# Competition of nucleation sites in a polycrystal, and site saturation

## Problem

A parent phase β of grain size $d$ transforms to a phase α. Nuclei can form inside the grains, on grain boundaries, on grain edges (where three grains meet) and at grain corners (where four grains meet).

(a) Count the sites of each kind.
(b) Find the nucleation barrier at each kind of site.
(c) Find which kind gives the highest initial nucleation rate.
(d) Find how the rates change as sites are used up.
(e) Evaluate the results for a model silicide layer.

## Premises and conventions

1. The index $j$ is the dimension of the site: $j=3$ for the grain interior, 2 for boundaries, 1 for edges, 0 for corners.
2. There is one site per volume $\delta^3$ in the interior, per area $\delta^2$ of boundary, per length $\delta$ of edge, and per corner. Here $\delta<d$, and the interior count is taken over the whole volume.
3. For counting, the grains are equal truncated octahedra with flat faces that fill space. The grain size $d$ is the distance between opposite square faces.
4. The interface energies $\sigma$ (α/β) and $\sigma_b$ (β/β) are isotropic. There is no elastic strain energy and no line energy.
5. For the barriers, boundaries near a site are flat and stay in place. They meet at angles $2\pi/3$ along an edge, and the four edges at a corner point to the vertices of a regular tetrahedron. This is the symmetric force balance of equal boundary tensions.
6. The free energy released per volume of α is $g>0$. Temperature $T$ and $g$ are constant in time.
7. Each unused site nucleates independently, at the steady rate $I_j=\nu\exp(-W_j/k_BT)$. The barrier is $W_j$, and the frequency $\nu$, which contains the kinetics of atomic transfer, is the same for all sites.
8. A nucleus uses up its own site and no other. Growth and overlap of nuclei are left out.

Define $m=\sigma_b/(2\sigma)$, with $0\le m<\sqrt{2/3}$. Part (b) shows that nuclei of all the kinds considered then exist.

## Solution (a): site densities

Let the truncated octahedron have edge length $\ell$. It is an octahedron of edge $3\ell$ from which six square pyramids of edge $\ell$ are cut, so its volume is

$$V_g=9\sqrt2\,\ell^3-\sqrt2\,\ell^3=8\sqrt2\,\ell^3 .$$

The distance between opposite vertices of the large octahedron is $3\sqrt2\,\ell$. Each cut removes a height $\ell/\sqrt2$, hence $d=2\sqrt2\,\ell$ and $V_g=d^3/2$.

The surface consists of six squares and eight regular hexagons, with total area $(6+12\sqrt3)\ell^2$. There are 36 edges and 24 corners. In the space-filling arrangement a face belongs to two grains, an edge to three and a corner to four. Per unit volume this gives

- boundary area: $\dfrac{(3+6\sqrt3)\ell^2}{V_g}=\dfrac{\kappa_2}{d}$, with $\kappa_2=\dfrac{3+6\sqrt3}{4}$;
- edge length: $\dfrac{12\,\ell}{V_g}=\dfrac{\kappa_1}{d^2}$, with $\kappa_1=6\sqrt2$;
- number of corners: $\dfrac{6}{V_g}=\dfrac{\kappa_0}{d^3}$, with $\kappa_0=12$.

Dividing by $\delta^2$, $\delta$ and 1 respectively, and setting $\kappa_3=1$, we obtain for all four kinds

$$\boxed{N_j=\frac{\kappa_j}{\delta^3}\left(\frac{\delta}{d}\right)^{3-j}}$$

Each step down in dimension costs one factor $\delta/d$, apart from the ratio of the $\kappa_j$.

## Solution (b): barriers

**Shape of the critical nucleus.** A nucleus of volume $V$, with α/β area $A$, that removes an area $B$ of β/β boundary has the free energy

$$G=-gV+\sigma A-\sigma_bB .$$

The critical nucleus makes $G$ stationary against every small change of shape. Two conditions follow.

- Moving a spherical face of radius $r$ outward changes $G$, per unit area and unit distance, by $-g+2\sigma/r$. Faces that are parts of spheres of radius $r=2\sigma/g$ satisfy this condition.
- Where α meets a boundary, the tensions balance if $\sigma_b=2\sigma\cos\theta$. Here $\theta$ is the angle between each α/β face and the boundary plane, so $\cos\theta=m$.

A sphere of radius $r$ that meets a plane at angle $\theta$ has its centre at distance $r\cos\theta=mr$ from that plane. Each face therefore belongs to a sphere whose centre lies a distance $mr$ behind every boundary plane that the face meets.

**Barrier and volume.** Write $V=vr^3$, $A=Ar^{-2}\cdot r^2$ and $B=ar^2$, where $v$, $Ar^{-2}$ and $a$ are pure numbers fixed by the shape. A plane, a straight edge and a corner are unchanged by enlargement about a point on them, so enlarging the nucleus is an allowed change. With $s=\sigma Ar^{-2}-\sigma_ba$ held fixed during the enlargement,

$$G=-gvr^3+sr^2,\qquad \frac{dG}{dr}=-3gvr^2+2sr=0 .$$

Inserting $g=2\sigma/r$ gives $s=3v\sigma$. Therefore

$$W=-2\sigma vr^2+3\sigma vr^2=\sigma vr^2=\frac{4\sigma^3v}{g^2}.$$

In the interior $v_3=4\pi/3$, which gives $W_3=16\pi\sigma^3/(3g^2)$. For the other sites,

$$W_j=f_jW_3,\qquad f_j=\frac{3v_j}{4\pi}.$$

**Volume from the removed boundary area.** Change $\sigma_b$ at fixed $\sigma$ and $g$. Since $G$ is stationary against shape, the accompanying change of shape does not contribute to first order. What remains is the explicit dependence of $G$ on $\sigma_b$:

$$\frac{dW_j}{d\sigma_b}=-B=-a_jr^2=-\frac{4\sigma^2a_j}{g^2}.$$

With $\sigma_b=2\sigma m$, the left side equals $(2\sigma^2/g^2)\,dv_j/dm$. Hence $dv_j/dm=-2a_j$. At $m=0$ all sphere centres coincide and the nucleus is a full sphere, so

$$\boxed{f_j(m)=1-\frac{3}{2\pi}\int_0^m a_j(x)\,dx}$$

It remains to find the areas $a_j$, measured in units of $r^2$. A boundary plane cuts each adjoining sphere in a disc of radius $p=\sqrt{1-x^2}$, in units of $r$.

**Boundary.** The whole disc is removed, so $a_2=\pi(1-x^2)$ and

$$f_2=1-\frac{3m}{2}+\frac{m^3}{2}.$$

**Edge.** The sphere centre lies behind the edge, on the bisector of its grain. Its distance $e$ from the edge satisfies $e\sin(\pi/3)=x$, so $e=2x/\sqrt3$. The disc centre is the foot of the perpendicular from the sphere centre to the boundary plane. It lies beyond the edge, at distance

$$q=\sqrt{e^2-x^2}=\frac{x}{\sqrt3}.$$

Each of the three boundaries thus loses the segment of a disc of radius $p$ cut off by a chord at distance $q$. Its area is $p^2\arccos(q/p)-q\sqrt{p^2-q^2}$, and

$$a_1=3(1-x^2)\arccos\frac{x}{\sqrt{3(1-x^2)}}-x\sqrt{3-4x^2}.$$

The nucleus exists while $e<1$, which means $m<\sqrt3/2$.

**Corner.** Let $\mathbf u_i$ be the four unit vectors along the grain axes, with $\mathbf u_i\cdot\mathbf u_k=-1/3$ for $i\ne k$. The sphere centres are at $-e\,\mathbf u_i$. The boundary between grains $i$ and $k$ is normal to $\mathbf u_i-\mathbf u_k$, so the distance condition reads

$$e\,\frac{1+1/3}{\sqrt{8/3}}=x,\qquad e=x\sqrt{3/2}.$$

The disc centre is at distance $\sqrt{e^2-x^2}=x/\sqrt2$ from the corner. It lies on the backward extension of the bisector of the boundary sector. The two edges that limit the sector enclose an angle $2\tau$ with $\cos2\tau=-1/3$, hence $\cos\tau=1/\sqrt3$.

At an angle $\varphi$ from the bisector, the distance $\rho$ from the corner to the disc rim solves $\rho^2+\sqrt2\,x\rho\cos\varphi+x^2/2=1-x^2$. The positive root is

$$\rho=-\frac{x\cos\varphi}{\sqrt2}+\sqrt{1-x^2-\frac{x^2\sin^2\varphi}{2}} .$$

Four grains share six boundaries. Each loses the area $2\int_0^\tau\frac12\rho^2\,d\varphi$, and therefore

$$a_0=6\int_0^{\tau}\rho^2\,d\varphi .$$

The nucleus exists while $e<1$, which means $m<\sqrt{2/3}$. This is the tightest of the bounds and explains the range set in the premises.

## Solution (c): which site wins at first

While all sites are unused, the nucleation rate per volume is $J_j=N_jI_j$. Dividing by the rate in the interior gives

$$\boxed{\frac{J_j}{J_3}=\kappa_j\left(\frac{\delta}{d}\right)^{3-j}\exp\frac{W_3-W_j}{k_BT}}$$

The first two factors express the scarcity of the sites, the exponential their lower barrier. For two kinds with $i<j$, taking the logarithm of $J_i/J_j>1$ gives

$$W_j-W_i>k_BT\left[(j-i)\ln\frac d\delta-\ln\frac{\kappa_i}{\kappa_j}\right].$$

If the $\kappa$ are set to 1, one step down in dimension requires a barrier drop of $k_BT\ln(d/\delta)$. Against the interior, a site of dimension $j$ requires $3-j$ times this amount.

Now let $w=W_3/k_BT$ and $L=\ln(d/\delta)$. If $f_{j-1}<f_j$, then $J_{j-1}>J_j$ when $w$ exceeds

$$w_{j,j-1}=\frac{L-\ln(\kappa_{j-1}/\kappa_j)}{f_j-f_{j-1}} .$$

Suppose that $w_{32}<w_{21}<w_{10}$. Comparing neighbours then gives the leading kind in each range:

| Range of $w$ | Highest initial rate |
|---|---|
| $w<w_{32}$ | interior |
| $w_{32}<w<w_{21}$ | boundaries |
| $w_{21}<w<w_{10}$ | edges |
| $w>w_{10}$ | corners |

Since $W_3\propto g^{-2}$, raising $g$ at fixed $T$, $\sigma$ and $m$ moves the lead from corners towards the interior.

## Solution (d): site saturation

Let $n_j(t)$ be the number of nuclei per volume on sites of kind $j$, with $n_j(0)=0$. The unused sites number $N_j-n_j$, and each nucleates at the rate $I_j$:

$$\frac{dn_j}{dt}=I_j(N_j-n_j).$$

Separating variables gives $\ln[(N_j-n_j)/N_j]=-I_jt$, hence

$$\boxed{n_j=N_j\left(1-e^{-I_jt}\right),\qquad \frac{dn_j}{dt}=J_je^{-I_jt}}$$

For $I_jt\ll1$ the count grows as $J_jt$. For $I_jt\gg1$ it approaches $N_j$, which does not depend on the barrier. Half the sites are used at $t=\ln2/I_j$.

Suppose that corners lead edges at first, $J_0>J_1$, and that corners are fewer, $N_0<N_1$. Then

$$\frac{I_0}{I_1}=\frac{J_0}{J_1}\,\frac{N_1}{N_0}>1 ,$$

so the corners are used up at the higher rate per site. The ratio of the current rates is $(J_0/J_1)e^{-(I_0-I_1)t}$. It falls steadily and reaches 1 at

$$\boxed{t_\times=\frac{\ln(J_0/J_1)}{I_0-I_1}}$$

After $t_\times$ edges produce nuclei faster than corners. Up to $t_\times$ the corner rate was the higher one at every earlier instant, so at $t_\times$ the corners still hold more nuclei than the edges.

## Solution (e): model silicide layer

Consider a model polycrystalline silicide contact layer, many grains thick, whose surfaces supply no sites. A parent phase β transforms to α at $T=$ 1000 K, with grain size $d=$ 50 nm. All the following parameters are assumed:

- site spacing $\delta=$ 0.5 nm;
- interface energies $\sigma=$ 0.1 J/m² and $\sigma_b=$ 0.1 J/m²;
- driving force $g=$ 1.1 × 10⁸ J/m³;
- frequency $\nu=$ 1000 s⁻¹.

**Barriers.** These values give $m=$ 0.500, a critical radius $r=2\sigma/g=$ 1.82 nm and an interior barrier $W_3=$ 8.64 eV, or $w=$ 100. The formulas of (a) to (c) yield:

| Site | $j$ | $N_j$ (cm⁻³) | $f_j$ | $W_j/k_BT$ | $I_j$ (s⁻¹) | $J_j$ (cm⁻³ s⁻¹) |
|---|---|---|---|---|---|---|
| interior | 3 | 8.00 × 10²¹ | 1 | 100 | 2.77 × 10⁻⁴¹ | 2.22 × 10⁻¹⁹ |
| boundary | 2 | 2.68 × 10²⁰ | 0.312 | 31.3 | 2.44 × 10⁻¹¹ | 6.55 × 10⁹ |
| edge | 1 | 6.79 × 10¹⁸ | 0.160 | 16.1 | 1.03 × 10⁻⁴ | 7.01 × 10¹⁴ |
| corner | 0 | 9.60 × 10¹⁶ | 0.101 | 10.1 | 0.0408 | 3.91 × 10¹⁵ |

**Initial winner.** The thresholds are $w_{32}=$ 4.94, $w_{21}=$ 24.2 and $w_{10}=$ 71.4. They are in the order assumed in (c), and $w$ lies above the last one, so corners lead. The step from edge to corner lowers the barrier by 5.98 $k_BT$, while the scarcity of corners demands 4.26 $k_BT$. The resulting ratio is $J_0/J_1=$ 5.58.

The comparison of neighbouring kinds from (c) is plotted as the share of each kind in the total initial rate, $J_j/\sum_k J_k$, against $w$, with $m=$ 0.500 and $d/\delta=$ 100 held fixed. The lead passes from the interior to boundaries, edges and finally corners where the leading curves cross, at $w_{32}$, $w_{21}$ and $w_{10}$. At the $w$ of the model layer, corners supply most of the initial rate and edges nearly all of the rest.

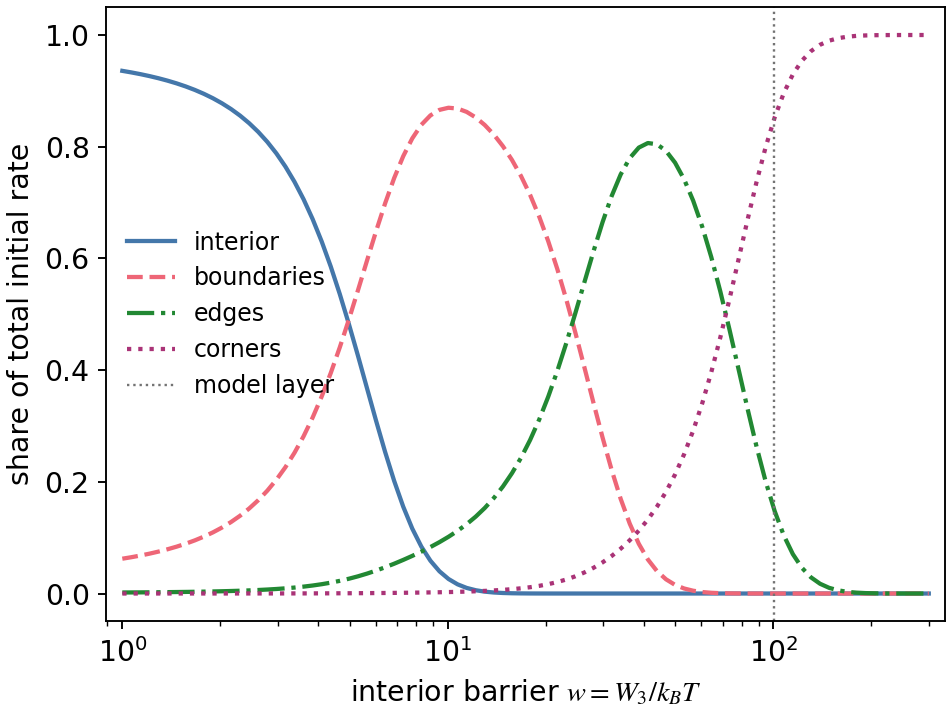

**Saturation.** Half the corners are used after 17.0 s. The lead passes to the edges at

$$t_\times=\frac{\ln(J_0/J_1)}{I_0-I_1},\qquad\text{here } t_\times= 42.3\ \text{s}.$$

At that time a fraction 0.822 of the corners and a fraction 0.00436 of the edge sites have nucleated. The counts are $n_0=$ 7.89 × 10¹⁶ cm⁻³ and $n_1=$ 2.96 × 10¹⁶ cm⁻³. In this model layer the corners thus win the initial competition, and their saturation then hands the higher nucleation rate to the edges.